\section*{Comments on the straight walls of a trapezoidal line}

\paragraph{Beside the formula.}
A line runs along $y$ without end, and $q_y=0$. Its cross-section fills $0\le z\le h$, $|x|\le a(z)$ with uniform contrast, set to one. The half-width is $a(z)=w/2-cz$, where $w$ is the bottom width, $c$ is the cotangent of the sidewall angle, and $w>2ch$. With single scattering and the sign convention $e^{-i(q_xx+q_zz)}$, the form factor for $q_x\ne0$ is
\begin{equation}
F=\frac{e^{iq_xw/2}\,G(u_+)-e^{-iq_xw/2}\,G(u_-)}{iq_x},
\qquad u_\pm=q_z\pm cq_x,
\end{equation}
\begin{equation}
G(u)=\int_0^h e^{-iuz}\,dz=\frac{1-e^{-iuh}}{iu},\qquad G(0)=h .
\end{equation}

\paragraph{Beside the plus sign in $e^{iq_xw/2}$: which wall is this?}
The integral over $x$ gives
\begin{equation}
\int_{-a}^{a}e^{-iq_xx}\,dx=\frac{e^{iq_xa}-e^{-iq_xa}}{iq_x}.
\end{equation}
The first exponential comes from the lower limit $x=-a$, so the term with $u_+$ belongs to the left wall. That wall runs along $(c,1)$. The condition $u_+=0$ selects wave vectors along $(1,-c)$, which is perpendicular to it. Since $|G(u)|\le h=G(0)$, this normal carries the left wall's streak. The right wall's streak lies along $(1,c)$, where $u_-=0$.

\paragraph{Beside $G$: here the walls must be straight.}
After the $x$ integral, the left wall's exponent is $iq_xa(z)-iq_zz$. Because $a(z)$ is linear, this equals $iq_xw/2-iu_+z$, and the $z$ integral is the elementary $G(u_+)$. A curved wall puts a nonlinear phase into the same integral.

\paragraph{In the margin: let the walls bow.}
Keep the top and bottom widths, and move each wall outward by $b\,s(z)$, with
\begin{equation}
s(z)=\frac{4z}{h}\left(1-\frac{z}{h}\right).
\end{equation}
Thus $b$ is the displacement at mid-height. Replacing $a$ by $a+bs$ and expanding to first order in $q_xb$ cancels the denominator $iq_x$:
\begin{equation}
\delta F=b\left[e^{iq_xw/2}S(u_+)+e^{-iq_xw/2}S(u_-)\right].
\end{equation}
The minus sign between the walls has become a plus, because both walls move outward. The new integral is
\begin{equation}
S(u)=\int_0^h s(z)e^{-iuz}\,dz
=2h\,e^{-i\kappa}\,\frac{\sin\kappa-\kappa\cos\kappa}{\kappa^3},
\qquad \kappa=\frac{uh}{2},
\end{equation}
with $S(0)=2h/3$.

\paragraph{Beside the streak: phase first, strength second.}
On $u_+=0$ the left wall's own amplitude is multiplied by
\begin{equation}
\frac1h\int_0^h e^{iq_xbs(z)}\,dz
=1+\frac{2i}{3}q_xb+O\!\left((q_xb)^2\right).
\end{equation}
The first correction is imaginary, so it turns the phase. The squared modulus changes through the variance of $s$, which is $8/15-(2/3)^2=4/45$:
\begin{equation}
\left|\frac1h\int_0^h e^{iq_xbs}\,dz\right|^2
=1-\frac{4}{45}(q_xb)^2+O\!\left((q_xb)^4\right).
\end{equation}
The intensity of the whole line can nevertheless change in first order, because the two wall terms interfere:
\begin{equation}
\frac{\delta I}{I}=2\,\mathrm{Re}\,\frac{\delta F}{F}.
\end{equation}

\paragraph{Beside the hard mask: how large is it?}
Take a model titanium nitride line 15 nm high, with assumed bottom width 20 nm, assumed $c=$ 0.1 (a sidewall angle of 84.3 degrees) and assumed bow $b=$ 0.2 nm. The uniform contrast cancels in $\delta I/I$. On the left wall's streak at $q_x=$ 0.4 nm$^{-1}$, $q_z=-cq_x$:

\begin{center}
\begin{tabular}{lr}
Quantity & Value \\ \hline
Phase turn of the left wall term, $2q_xb/3$ & 0.0533 rad \\
Loss of that term's squared modulus, $4(q_xb)^2/45$ & 0.0569 \% \\
Rise of the line's intensity, first order & 17.2 \% \\
Rise from integrating the bowed profile & 17.6 \%
\end{tabular}
\end{center}

The interference term therefore dominates the bow's effect on the intensity at this point.

\paragraph{Beside the fitted width: where does the bow go?}
Changing $w$ by $\delta w$ in the straight-wall formula gives
\begin{equation}
\delta F_w=\frac{\delta w}{2}\left[e^{iq_xw/2}G(u_+)+e^{-iq_xw/2}G(u_-)\right].
\end{equation}
This has the form of the bow correction with $S$ replaced by $G$. Their ratio is
\begin{equation}
\frac{S(u)}{G(u)}=\frac{2(1-\kappa\cot\kappa)}{\kappa^2}
=\frac23+\frac{2\kappa^2}{45}+O(\kappa^4).
\end{equation}
To leading order in $\kappa$, the bow thus acts as a width increase $\delta w=4b/3$, here 0.267 nm. At the chosen point this wider straight-walled line gives a first-order intensity rise of 17.0 \%. The difference from the bow's first-order rise is 1.2 \% of that rise. If $w$ alone is fitted to this one intensity, with all other parameters of the straight-walled line held fixed, the bow's whole first-order intensity change is therefore booked as width.

The step from a bow to the width increase $\delta w=4b/3$ replaces $S/G$ by its leading term 2/3; the figure plots the full ratio, which depends on $\kappa$ alone, beside this constant and the expansion through $\kappa^2$. At the chosen point the left wall has $\kappa=0$ and the right wall $|\kappa|=$ 0.600, where the full ratio is still close to 2/3. At larger $|\kappa|$ it climbs away from the constant, and later from the two-term expansion as well.

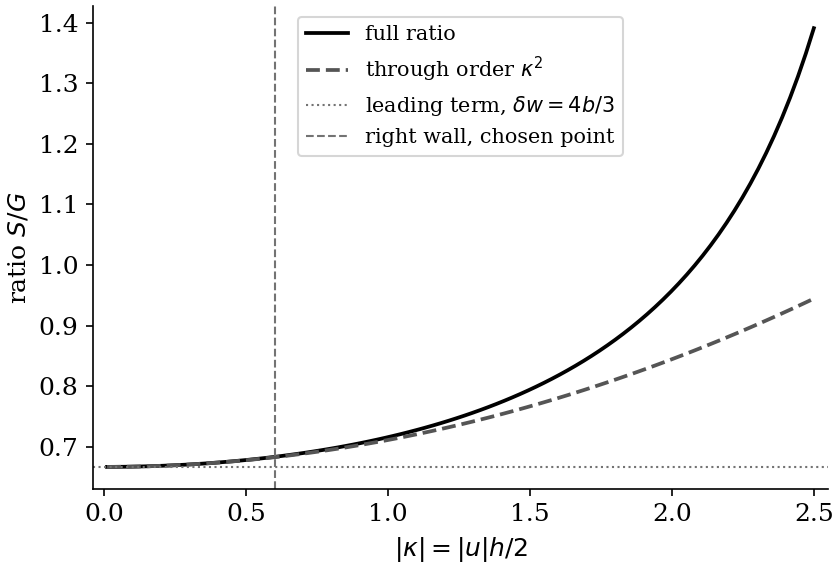

